Duty-cycle bound on peak junction temperature: the assumption of temperature-independent pulse power

1. Premises

θ(t) is the junction temperature rise above a fixed coolant temperature. The thermal path is linear and time-invariant, with one heat source P(t). Its single-pulse impedance and steady resistance are

Z(t) = Σᵢ Rᵢ[1 − exp(−t/τᵢ)],  R = Σᵢ Rᵢ,

with finitely many Foster terms, all Rᵢ > 0, and distinct τᵢ > 0. Equivalently, θ = Σᵢ θᵢ with

τᵢ dθᵢ/dt + θᵢ = Rᵢ P(t).  (1)

Pulses occupy 0 < t < tp and repeat with period T; between them P = 0. The duty is D = tp/T, with 0 < D < 1. "Settled" means T-periodic. Write aᵢ = exp(−tp/τᵢ) and bᵢ = exp(−T/τᵢ).

Assumption examined: during a pulse P = P₀, independent of θ.

2. Where it enters

Heat supplied one period earlier contributes to θᵢ with an extra factor bᵢ. Summing this geometric series gives the settled rise for any pulse shape:

θ(t) = ∫₀^tp h(t − s) P(s) ds,  (2)

h(u) = Σᵢ (Rᵢ/τᵢ) exp(−u/τᵢ)/(1 − bᵢ) for 0 ≤ u < T.

The kernel h is continued periodically and is positive.

The assumption enters at this step: P₀ comes out of the integral, so θ = P₀z(t) with z independent of power. During the pulse

z(t) = Σᵢ Rᵢ[1 − cᵢ exp(−t/τᵢ)],  cᵢ = (1 − bᵢ/aᵢ)/(1 − bᵢ) > 0.  (3)

z rises during the pulse and decays after it. The settled peak impedance is therefore

Zpk = z(tp) = Σᵢ Rᵢ(1 − aᵢ)/(1 − bᵢ).

The duty-cycle formula is Zb = DR + (1 − D)Z(tp). Subtract, using bᵢ/aᵢ = bᵢ^(1−D):

M = Zb − Zpk = Σᵢ Rᵢaᵢ[D + (1 − D)bᵢ − bᵢ^(1−D)]/(1 − bᵢ).

Each bracket is positive, by the weighted inequality of arithmetic and geometric means applied to 1 and bᵢ. Hence P₀Zb bounds the peak rise, with margin P₀M.

3. Dropping it

Let a fixed pulse current flow through an on-resistance proportional to 1 + βθ, with constant β > 0. During the pulse

P = P₀(1 + βθ),  (4)

where P₀ is now the loss at coolant temperature. Define (Hφ)(t) = ∫₀^tp h(t − s)φ(s) ds. Equation (2) becomes

θ = P₀z + βP₀Hθ.

H is positive and maps the constant 1 to z, so max|Hφ| ≤ Zpk max|φ|. For ε = βP₀Zpk < 1, iteration converges:

θ = P₀[z + βP₀Hz + (βP₀)²H²z + …].  (5)

The term of order n is positive and at most P₀Zpk εⁿ.

Since dz/dt > 0 up to the end of the pulse, the peak stays at tp for small β. Its first correction is

δθ = βP₀²S,  S = ∫₀^tp h(tp − s)z(s) ds.

Insert (3). Its constant part gives R Zpk, and its exponentials give a double sum:

S = R Zpk − Σᵢ Σⱼ RᵢRⱼcⱼJᵢⱼ/(1 − bᵢ),  (6)

Jᵢⱼ = (1/τᵢ) ∫₀^tp exp[−(tp − s)/τᵢ − s/τⱼ] ds.

Integration gives Jᵢⱼ = τⱼ(aⱼ − aᵢ)/(τⱼ − τᵢ) for i ≠ j, and Jᵢᵢ = aᵢtp/τᵢ. Because 0 < z(s) < Zpk before the pulse ends, 0 < S < Zpk². The higher orders together add at most P₀Zpk ε²/(1 − ε) to θ(tp).

4. What remains of the bound

Truncating (5) at t = tp bounds the peak θmax from below. Summing the term bounds limits it from above:

P₀Zpk + δθ < θmax ≤ P₀Zpk/(1 − ε).  (7)

Compare each side with P₀Zb, keeping ε < 1:

• P₀Zb is still an upper bound if β ≤ β₁ = M/(P₀ Zpk Zb).
• P₀Zb is exceeded if β ≥ β₂ = M/(P₀S).

The right side of (7) increases with Zpk, and Zpk < Zb. For βP₀Zb < 1 this gives a repaired formula:

θmax < P₀Zb/(1 − βP₀Zb).  (8)

5. Size in a SiC half-bridge module

Take one switch at D = 0.5 and 10 Hz, so tp = 50 ms. Model it as thermally isolated from the other switch and heated according to (4). The following parameters are assumed, and the results belong to this model:

R₁, R₂, R₃ = 0.04, 0.1, 0.16 K/W
τ₁, τ₂, τ₃ = 3, 40, 500 ms
P₀ = 250 W, β = 0.004 K⁻¹

Then Z(tp) = 0.127 K/W, Zpk = 0.202 K/W and Zb = 0.213 K/W. Equation (6) gives S = 0.0366 (K/W)², and ε = 0.202.

For a direct solution, propagate (1) with (4) through the pulse by a matrix exponential, let each θᵢ decay through the pause, and impose periodicity.

Settled rises:

Constant-power peak, P₀Zpk: 50.4 K
Duty-cycle formula, P₀Zb: 53.3 K
First order, P₀Zpk + δθ: 59.6 K
Direct solution, θ(tp): 61.5 K
Upper side of (7): 63.2 K
Repaired formula (8): 67.8 K

The first correction is δθ = 9.16 K, or 18 % of the constant-power peak. Higher orders add 1.9 K, within their bound of 2.6 K.

The correction is 3.2 times the margin P₀M = 2.89 K. The thresholds are β₁ = 0.00107 K⁻¹ and β₂ = 0.00126 K⁻¹, and the assumed β lies above both. The model junction thus ends each pulse 8.2 K above P₀Zb and 6.3 K below the repaired bound (8).

The settled peak rise is plotted against β up to the assumed value, with P₀ = 250 W, D = 0.5, tp = 50 ms and the Foster terms held fixed. The direct solution starts at P₀Zpk = 50.4 K and stays between the first-order line and the upper side of (7), while the repaired formula (8) lies above all three. The upper side of (7) reaches the horizontal line P₀Zb at β₁ = 0.00107 K⁻¹ and the first-order line reaches it at β₂ = 0.00126 K⁻¹, so the duty-cycle formula ceases to be a bound between these two values.

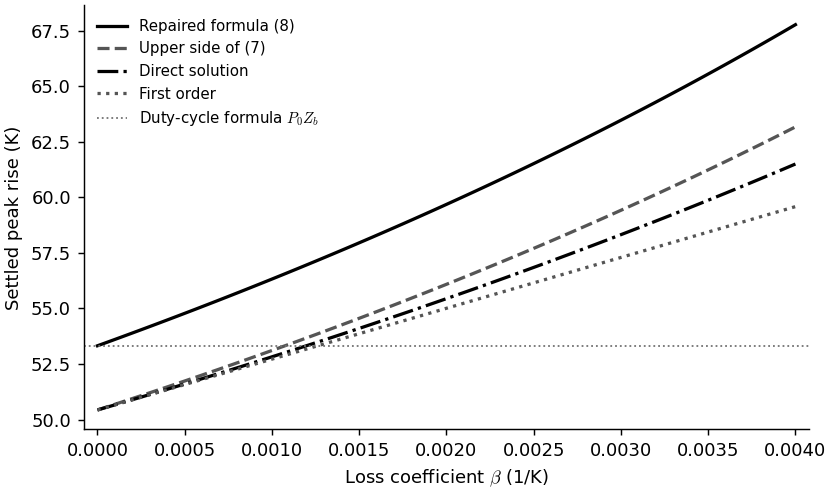

